Appendix: Biaxial stress relaxation of a film that is viscous in shear and elastic in volume

Conventions. The film is isotropic, uniform and bonded to a substrate. The x and y axes lie in the film plane and z is the film normal. Tensile stress and extension are positive, and strains are small. The symbol ε denotes the mechanical in-plane strain, equal in x and y: the total strain less the free thermal strain. The mechanical thickness strain is ε_z. The top face is free, so σ_zz = 0, and regions near the film edge are left out. The in-plane stress is σ_xx = σ_yy = σ. The film is free of stress and mechanical strain before t = 0. The bulk modulus B, the instantaneous shear modulus G and the shear relaxation time τ are constants.

PROBLEM 1. The elastic film

Let the film first be purely elastic, with moduli B and G. Find the thickness strain and the equibiaxial modulus M₀ = σ/ε.

Solution. The volume strain is θ = 2ε + ε_z. Hooke's law in its volume and shear parts gives

σ = Bθ + 2G(ε − θ/3),
σ_zz = Bθ + 2G(ε_z − θ/3) = 0.

Subtracting the second line from the first removes θ:

σ = 2G(ε − ε_z).   (1)

Since ε_z − θ/3 = 2(ε_z − ε)/3, the condition σ_zz = 0 reads

B(2ε + ε_z) + (4G/3)(ε_z − ε) = 0,

and therefore

ε_z = −2ε(3B − 2G)/(3B + 4G).

Then ε − ε_z = 9Bε/(3B + 4G), and equation (1) yields

M₀ = 18BG/(3B + 4G).   (2)

PROBLEM 2. From two material laws to one rate equation

Now let the shear response be that of a Maxwell element, while the volume response stays elastic. Each component s of the stress deviator and the matching component e of the strain deviator obey

ds/dt + s/τ = 2G de/dt.

Find the equation that links σ(t) to an arbitrary in-plane strain history ε(t).

Solution. The mean stress is (σ + σ + 0)/3 = 2σ/3. The in-plane deviators are

s = σ − 2σ/3 = σ/3,
e = ε − (2ε + ε_z)/3 = (ε − ε_z)/3.

The Maxwell law, multiplied by 3, becomes

dσ/dt + σ/τ = 2G(dε/dt − dε_z/dt).   (3)

The thickness strain follows from the elastic volume law 2σ/3 = B(2ε + ε_z):

ε_z = 2σ/(3B) − 2ε.   (4)

Inserting (4) into (3) gives

dσ/dt + σ/τ = 6G dε/dt − (4G/(3B)) dσ/dt.

Collect the stress rates on the left and divide by 1 + 4G/(3B):

dσ/dt + σ/τ_b = M₀ dε/dt,   (5)

τ_b = τ(1 + 4G/(3B)).   (6)

The factor on the right is 6G/(1 + 4G/(3B)) = 18BG/(3B + 4G), which is the elastic modulus (2). The film thus acts in its plane as a single Maxwell element with modulus M₀ and relaxation time τ_b.

PROBLEM 3. The relaxation modulus

At t = 0 the in-plane strain jumps from zero to ε₀ and is then held by a rigid substrate. Find M(t) = σ(t)/ε₀ and the thickness strain. Explain why τ_b exceeds τ.

Solution. Integrate (5) over a vanishing interval around t = 0. The term σ/τ_b is finite and contributes nothing, so σ jumps to M₀ε₀. For t > 0 the strain rate is zero and (5) reduces to dσ/dt = −σ/τ_b. Hence

M(t) = [18BG/(3B + 4G)] exp(−t/τ_b),   τ_b = τ(1 + 4G/(3B)).   (7)

Equation (4) gives the thickness strain

ε_z(t) = −2ε₀ + 2M(t)ε₀/(3B).

For positive ε₀ the film becomes thinner during the hold, although its in-plane dimensions are fixed. Its volume strain 2σ/(3B) decays together with the stress.

This thinning lengthens the relaxation. The difference ε − ε_z grows from 9Bε₀/(3B + 4G) at the start to 3ε₀ at long times. By (3), that growth feeds new shear stress into the film while the old shear stress decays. In the limit B → ∞ the volume is fixed, ε_z stays at −2ε₀, and τ_b becomes equal to τ.

The Laplace transform gives a second route to the same result. With transform variable p, the Maxwell element replaces G in the elastic formula (2) by

g(p) = Gpτ/(1 + pτ).

The transform of M(t) is then

18Bg/[p(3B + 4g)] = 18BGτ/[3B + (3B + 4G)pτ] = M₀/(p + 1/τ_b),

which is the transform of (7).

PROBLEM 4. Reading the film's time from a free strip

A free strip of the same material is held at constant length in uniaxial tension, with its sides free of stress. Its stress decays with a time τ_u. Express τ_b through τ_u and the instantaneous Poisson ratio ν.

Solution. Let S be the axial stress and ε_a the axial strain. The mean stress is S/3, so the volume strain is S/(3B). The axial deviators are 2S/3 and ε_a − S/(9B). The Maxwell law gives

(2/3)(dS/dt + S/τ) = 2G[dε_a/dt − (1/(9B)) dS/dt],

or, after multiplication by 3/2 and collection of the stress rates,

(1 + G/(3B)) dS/dt + S/τ = 3G dε_a/dt.

At constant length the decay time is therefore

τ_u = τ(1 + G/(3B)),   (8)

and the instantaneous Young modulus is E = 3G/(1 + G/(3B)) = 9BG/(3B + G). The instantaneous Poisson ratio is ν = (3B − 2G)/(2(3B + G)), from which

1 − ν = (3B + 4G)/(2(3B + G)).

Dividing (6) by (8) gives

τ_b/τ_u = (3B + 4G)/(3B + G) = 2(1 − ν).   (9)

In the same variables M₀ = E/(1 − ν). For ν < 1/2 the bonded film relaxes more slowly than the strip. Taking the strip's relaxing Young modulus and dividing it by a fixed 1 − ν gives the correct initial film modulus but the wrong decay time, τ_u in place of τ_b.

PROBLEM 5. A strain ramp followed by a hold

The mechanical strain rises linearly from zero to ε_m during a time t_r and is then constant. Find the stress at the end of the ramp and after a further time t_h.

Solution. With σ(0) = 0, the solution of (5) is

σ(t) = ∫₀ᵗ M₀ exp[−(t − u)/τ_b] (dε/du) du.

During the ramp dε/du = ε_m/t_r, so the stress at its end is

σ_r = M₀ε_m (τ_b/t_r)[1 − exp(−t_r/τ_b)].   (10)

During the hold no strain is added, and

σ_h = σ_r exp(−t_h/τ_b).   (11)

For t_r → 0 equation (10) returns the step value M₀ε_m. For a long ramp at fixed rate r = ε_m/t_r the stress tends to M₀τ_b r. Equations (2) and (6) give M₀τ_b = 6Gτ, so this plateau is 6ηr with the shear viscosity η = Gτ. The bulk modulus cancels from the plateau because a steady stress implies a steady volume.

PROBLEM 6. Bow and compliance of the panel

A film of thickness h covers the top face of an elastic panel of thickness H. The panel has the biaxial modulus M_s = E_s/(1 − ν_s). It is free to bend and carries no other load. Take h ≪ H, so that the film force σh per unit width acts at the top face, and let the deflection be small and the curvature uniform. Find the sag over a span L, and find how the panel's own deformation alters the film's relaxation.

Solution. Measure z in the panel from its midplane, upward. The panel stress must balance the film force and the moment of that force about the midplane. A linear strain profile that does so is

ε_s(z) = −[σh/(M_s H)](1 + 6z/H).   (12)

Its stress M_s ε_s integrates over the thickness to −σh, and its first moment is −σhH/2, as balance requires. The slope of the profile gives the magnitude of the curvature,

κ = 6σh/(M_s H²).

A surface of small uniform curvature has the sag

w = κL²/8 = 3σhL²/(4M_s H²).   (13)

A tensile film makes the coated face concave.

At the top face (12) gives ε_s(H/2) = −4σh/(M_s H). If ε_m(t) is the strain that a rigid panel would impose, the film strain is now ε_m − 4σh/(M_s H). Equation (5) becomes

(1 + β) dσ/dt + σ/τ_b = M₀ dε_m/dt,   β = 4M₀h/(M_s H).   (14)

The compliant panel divides the initial modulus by 1 + β and multiplies the relaxation time by the same factor. The rigid-substrate result (7) is the case β = 0.

PROBLEM 7. A model benzocyclobutene dielectric on a thick glass panel

A model film stands for a benzocyclobutene dielectric on glass. Its parameters are assumed: instantaneous Young modulus E = 2 GPa, instantaneous Poisson ratio ν = 0.35, and strip relaxation time τ_u = 3600 s. The thermal expansion coefficient of the film is assumed to exceed that of the panel by Δα = 5 × 10⁻⁵ K⁻¹. The panel has an assumed Young modulus of 70 GPa and an assumed Poisson ratio of 0.2.

The film is 10 μm thick and the panel 2 mm. The pair starts flat and free of stress, is cooled uniformly by 20 K at a constant rate during 600 s, and is then held at constant temperature for 7200 s. All material parameters are taken as constant over this temperature interval. Find the film stress, the sag over a span of 500 mm, the hold time at which the sag has fallen to 5 μm, and the thinning of the film during the hold.

Solution.

Moduli and times. The elastic relations G = E/(2(1 + ν)) and B = E/(3(1 − 2ν)) give G = 0.741 GPa and B = 2.22 GPa. Equation (8) then gives the shear relaxation time τ = 3240 s. From (2) and (6),

M₀ = 3.08 GPa,
τ_b = 4680 s.

The ratio τ_b/τ_u is 1.30, in agreement with 2(1 − ν) from (9).

Rigidity of the panel. Equation (14) gives β = 7.0 × 10⁻⁴. Keeping β in the ramp and hold formulas changes both stresses below by less than 1/1000 of their values. The calculation therefore proceeds with β = 0.

Stress. On cooling, the film would contract more than the panel if it were free. The bond prevents this, so the mechanical strain is tensile:

ε_m = Δα × (temperature drop) = 0.0010.

Equations (10) and (11) give

stress at the end of cooling: σ_r = 2.89 MPa,
stress after the hold: σ_h = 0.620 MPa.

An estimate with τ_u in place of τ_b, which amounts to a fixed Poisson ratio, would give 0.384 MPa after the hold. The stress from (11) is larger by a factor of 1.62.

Sag. With M_s = 87.5 GPa, equation (13) gives

sag at the end of cooling: 15.5 μm,
sag after the hold: 3.32 μm.

Both values are below 1/100 of the panel thickness, consistent with the small-deflection premise. Since the sag is proportional to the stress, it decays with τ_b during the hold. It reaches the target w* = 5 μm at the hold time

t* = τ_b ln(w_r/w*) = 5290 s,

where w_r is the sag at the end of cooling.

The sag decays more slowly with τ_b than in the estimate with τ_u, which reaches the target w* too early. The figure shows both sags against the hold time for the 10 μm film on the 2 mm panel, over a span of 500 mm and after cooling by 20 K during 600 s. The marked lines give w* and the hold time t* at which the sag computed with τ_b reaches it.

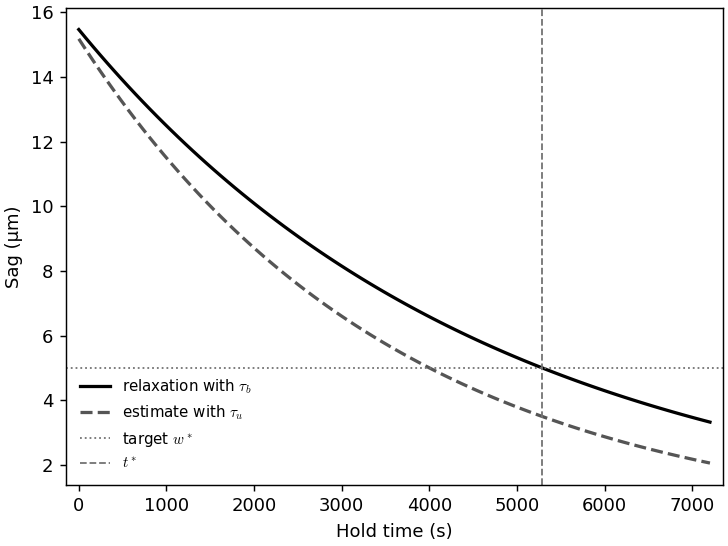

Thinning. During the hold ε_m is constant, so (4) gives a thickness decrease of

2h(σ_r − σ_h)/(3B) = 6.80 nm.

This decrease occurs at constant temperature and constant in-plane size. It is the volume strain released as the stress relaxes, and it is the same thickness motion that makes τ_b longer than τ. These numbers belong to the model film and panel with the assumed parameters.